## Appendix A. Arrhenius equivalence of distributed cycling time: a data logger in the cold

### A.1 Problem

A memory cell in a data logger undergoes $N$ = 10000 program/erase cycles, equally spaced over a time $t_f$ = 3 × 10⁸ s (9.5 years) at the field temperature $T_f$ = 273 K. It is then stored without cycling for $t_s$ = 3 × 10⁷ s at the same temperature. A laboratory test is to reach the same end-of-cycling state by applying the same $N$ cycles at $T_h$ = 358 K. The shortest cycle period of the tester is $p_{\min}$ = 1 s.

The cell is described by the following model. Its parameters are assumed, and the results are those of the model.

1. **Recovery.** Cycling damage consists of trapped charge, divided among independent classes of traps. Between cycles the contribution $v$ of a class to the threshold-voltage shift decays according to
$$\frac{dv}{dt}=-\frac{v}{\tau_0}\,e^{-E_a/kT},\tag{A1}$$
where $k$ is Boltzmann's constant. The classes differ in the temperature-independent prefactor $\tau_0$ and share one activation energy, assumed to be $E_a$ = 0.8 eV.

2. **Distribution.** The logarithm of $\tau_0$ is uniformly distributed between the assumed limits $\tau_a$ = 10⁻¹³ s and $\tau_b$ = 10⁻³ s. The shift due to the damage, counted positive, is
$$V=\frac{1}{\Lambda}\int_{\tau_a}^{\tau_b}v\,\frac{d\tau_0}{\tau_0},\qquad \Lambda=\ln\frac{\tau_b}{\tau_a}.\tag{A2}$$

3. **Damage per cycle.** Initially $v=0$. Each cycle raises every $v$, and hence $V$, by an assumed $\delta$ = 0.1 mV, independent of the temperature, the cycle period and the charge already trapped.

4. **Timing.** A run of duration $t$ consists of $N$ periods of length $p=t/N$ at constant temperature. Each period is an instantaneous cycle followed by a wait. Temperature changes between cycling and storage are instantaneous.

The tasks are as follows.

(a) Derive the duration $t_h$ of the test that reproduces the field state.

(b) Evaluate $t_h$ and the test period, and find the highest temperature at which the tester can run an equivalent test.

(c) Find the shift $V_0$ at the end of cycling and the part $L$ of it that is lost during storage for $t_s$ at $T_f$. Do this for the field, for the equivalent test, and for a fast test run at $T_h$ with period $p_{\min}$.

(d) Decide whether one test can also reproduce a second trap population with an assumed activation energy $E_2$ = 1.0 eV.

### A.2 Solution

**(a) The equivalent time.** Define the reduced time, measured in seconds, by

$$\theta(t)=\int_0^t e^{-E_a/kT(t')}\,dt'.\tag{A3}$$

Since $d\theta/dt=e^{-E_a/kT}$, Eq. (A1) becomes $dv/d\theta=-v/\tau_0$, in which the temperature no longer appears. One variable $\theta$ serves all classes because they share $E_a$. A run of duration $t$ at temperature $T$ has the reduced duration

$$\Theta=t\,e^{-E_a/kT},\tag{A4}$$

and each wait multiplies $v$ by $e^{-x}$, with $x=\Theta/(N\tau_0)$. The value after $n$ periods therefore obeys $v_n=(v_{n-1}+\delta)\,e^{-x}$ with $v_0=0$. The solution is a geometric series:

$$v_n=\delta\sum_{j=1}^{n}e^{-jx}=\delta\,e^{-x}\,\frac{1-e^{-nx}}{1-e^{-x}}.\tag{A5}$$

Duration and temperature enter Eq. (A5) through the single combination $\Theta$. Two runs with equal $N$, $\delta$ and $\Theta$ thus give the same $v_n$ in every class after every period. Conversely, each term of the sum decreases strictly with $\Theta$, so at fixed $N$ and $\delta$ equal end-of-cycling shifts require equal $\Theta$. The condition for equivalence is $t_h e^{-E_a/kT_h}=t_f e^{-E_a/kT_f}$, or

$$\boxed{\,t_h=t_f\exp\left[-\frac{E_a}{k}\left(\frac{1}{T_f}-\frac{1}{T_h}\right)\right]\equiv\frac{t_f}{A}\,}\tag{A6}$$

The acceleration factor $A$ exceeds 1 for $T_h>T_f$. The prefactor $\tau_0$ is absent from Eq. (A6), so the result holds for any distribution of prefactors, given premises 1, 3 and 4.

**(b) The test schedule.** The two factors in the exponent are

$E_a/k$ = (0.8 eV)/(8.617 × 10⁻⁵ eV/K) = 9284 K,

$1/T_f-1/T_h$ = 1/(273 K) − 1/(358 K) = 8.697 × 10⁻⁴ K⁻¹.

Their product is the pure number $\ln A$ = 8.074, which gives $A$ = 3210 and

$t_h$ = (3 × 10⁸ s)/3210 = 9.35 × 10⁴ s = **26.0 h**.

The field period $p_f=t_f/N$ = 30000 s (8.33 h) shrinks by the same factor to $p_h=p_f/A$ = **9.35 s**. This is longer than $p_{\min}$, so the tester can run the schedule.

A hotter test needs a shorter period. Setting $p_f/A=p_{\min}$ and solving for the temperature gives

$$\frac{1}{T_{\max}}=\frac{1}{T_f}-\frac{k}{E_a}\ln\frac{p_f}{p_{\min}}.\tag{A7}$$

With $\ln(p_f/p_{\min})$ = 10.31, the right side is 0.002553 K⁻¹, and $T_{\max}$ = **392 K**. Above this temperature even the shortest period allows more recovery between cycles than the field does.

**(c) Shift and storage loss.** Storage adds the reduced time $\Theta_s=t_s e^{-E_a/kT_f}$ = 5.11 × 10⁻⁸ s and multiplies each $v_N$ by $e^{-\Theta_s/\tau_0}$. From Eq. (A2),

$$V_0=\frac{1}{\Lambda}\int_{\tau_a}^{\tau_b}v_N\,\frac{d\tau_0}{\tau_0},\qquad L=\frac{1}{\Lambda}\int_{\tau_a}^{\tau_b}v_N\left(1-e^{-\Theta_s/\tau_0}\right)\frac{d\tau_0}{\tau_0},\tag{A8}$$

with $\Lambda$ = 23.03. Numerical integration with $v_N$ from Eq. (A5) gives the following values.

| Run | $T$ (K) | $p$ (s) | $\Theta$ (s) | $V_0$ (mV) | $L$ (mV) |
|---|---|---|---|---|---|
| Field | 273 | 30000 | 5.11 × 10⁻⁷ | 347.5 | 14.5 |
| Equivalent test | 358 | 9.35 | 5.11 × 10⁻⁷ | 347.5 | 14.5 |
| Fast test | 358 | 1 | 5.47 × 10⁻⁸ | 444.5 | 58.2 |

Closed forms follow by integrating the series in Eq. (A5) term by term. A cycle whose reduced age is $a$ contributes to $V$ the amount

$$\frac{\delta}{\Lambda}\int_{\tau_a}^{\tau_b}e^{-a/\tau_0}\frac{d\tau_0}{\tau_0}=\frac{\delta}{\Lambda}\left[\mathrm{E}_1\!\left(\frac{a}{\tau_b}\right)-\mathrm{E}_1\!\left(\frac{a}{\tau_a}\right)\right]\simeq\frac{\delta}{\Lambda}\left(\ln\frac{\tau_b}{a}-\gamma\right).\tag{A9}$$

Here $\mathrm{E}_1(z)=\int_z^\infty e^{-y}\,dy/y$ is the exponential integral, $\gamma$ is Euler's constant, and the last form takes $\tau_a\ll a\ll\tau_b$. The ages are $a=j\Theta/N$ at the end of cycling and $a=j\Theta/N+\Theta_s$ after storage, with $j=1,\dots,N$. Over the three runs the smallest $a/\tau_a$ is 54.7 and the largest $a/\tau_b$ is 5.62 × 10⁻⁴.

For $N\gg1$ the sum over $j$ becomes $N$ times an integral over $w=j/N$ from 0 to 1. Using $-\int_0^1\ln w\,dw=1$ and writing $r=\Theta_s/\Theta$,

$$V_0\simeq\frac{N\delta}{\Lambda}\left(\ln\frac{\tau_b}{\Theta}+1-\gamma\right),\tag{A10}$$

$$L\simeq\frac{N\delta}{\Lambda}\int_0^1\ln\left(1+\frac{r}{w}\right)dw=\frac{N\delta}{\Lambda}\left[\ln(1+r)+r\ln\left(1+\frac{1}{r}\right)\right].\tag{A11}$$

The voltage scale is $N\delta/\Lambda$ = 43.43 mV. For the field and the equivalent test, $r$ = 0.100, and the closed forms give $V_0$ = 347.5 mV and $L$ = 14.6 mV. For the fast test, $r$ = 0.935, and they give $V_0$ = 444.6 mV and $L$ = 58.2 mV. All four values agree with the table to within 1%.

The fast test has a reduced duration shorter than that of the field by the factor $p_h/p_{\min}$ = 9.35. By Eq. (A10) it leaves an extra shift of $(N\delta/\Lambda)\ln(p_h/p_{\min})$ = 97.1 mV, and by the table it overstates the storage loss by a factor of 4.0. The equivalent test reproduces both field values.

**(d) A second activation energy.** The second population has its own reduced duration, $\Theta_2=t\,e^{-E_2/kT}$. With the test time fixed by Eq. (A6) for $E_a$,

$$\frac{\Theta_{2,\mathrm{test}}}{\Theta_{2,\mathrm{field}}}=\exp\left[\frac{E_2-E_a}{k}\left(\frac{1}{T_f}-\frac{1}{T_h}\right)\right].\tag{A12}$$

For $E_2-E_a$ = 0.20 eV this ratio is 7.53, so the second population recovers more in the test than in the field. Its own equivalent time is 3.45 h, against 26.0 h for the first population. For $T_h\ne T_f$ the ratio in Eq. (A12) equals 1 if and only if $E_2=E_a$. No single test duration at $T_h$ therefore reproduces the field state of both populations.

The test temperature $T_h$ is varied in the figure, which shows the equivalent period $t_h/N$ from Eq. (A6) for $E_a$ = 0.8 eV and $E_2$ = 1.0 eV, with the field run fixed at $T_f$ = 273 K and $p_f$ = 30000 s. The two curves meet only at $T_f$, and their ratio grows with temperature, reaching 7.53 in the chosen test at 358 K. The curve for the first population falls to the tester's limit $p_{\min}$ at $T_{\max}$ = 392 K, and that for the second reaches it at a lower temperature.

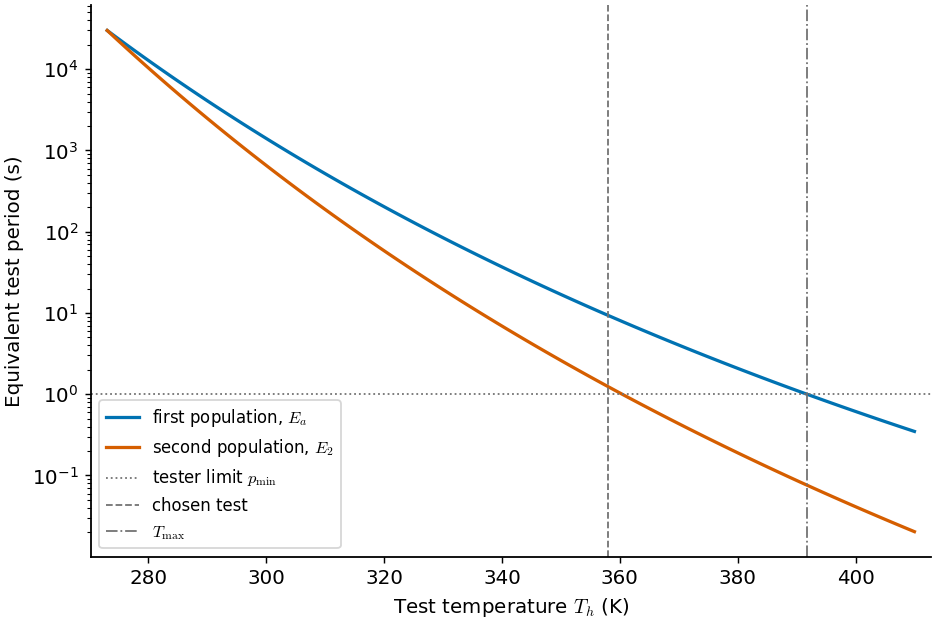

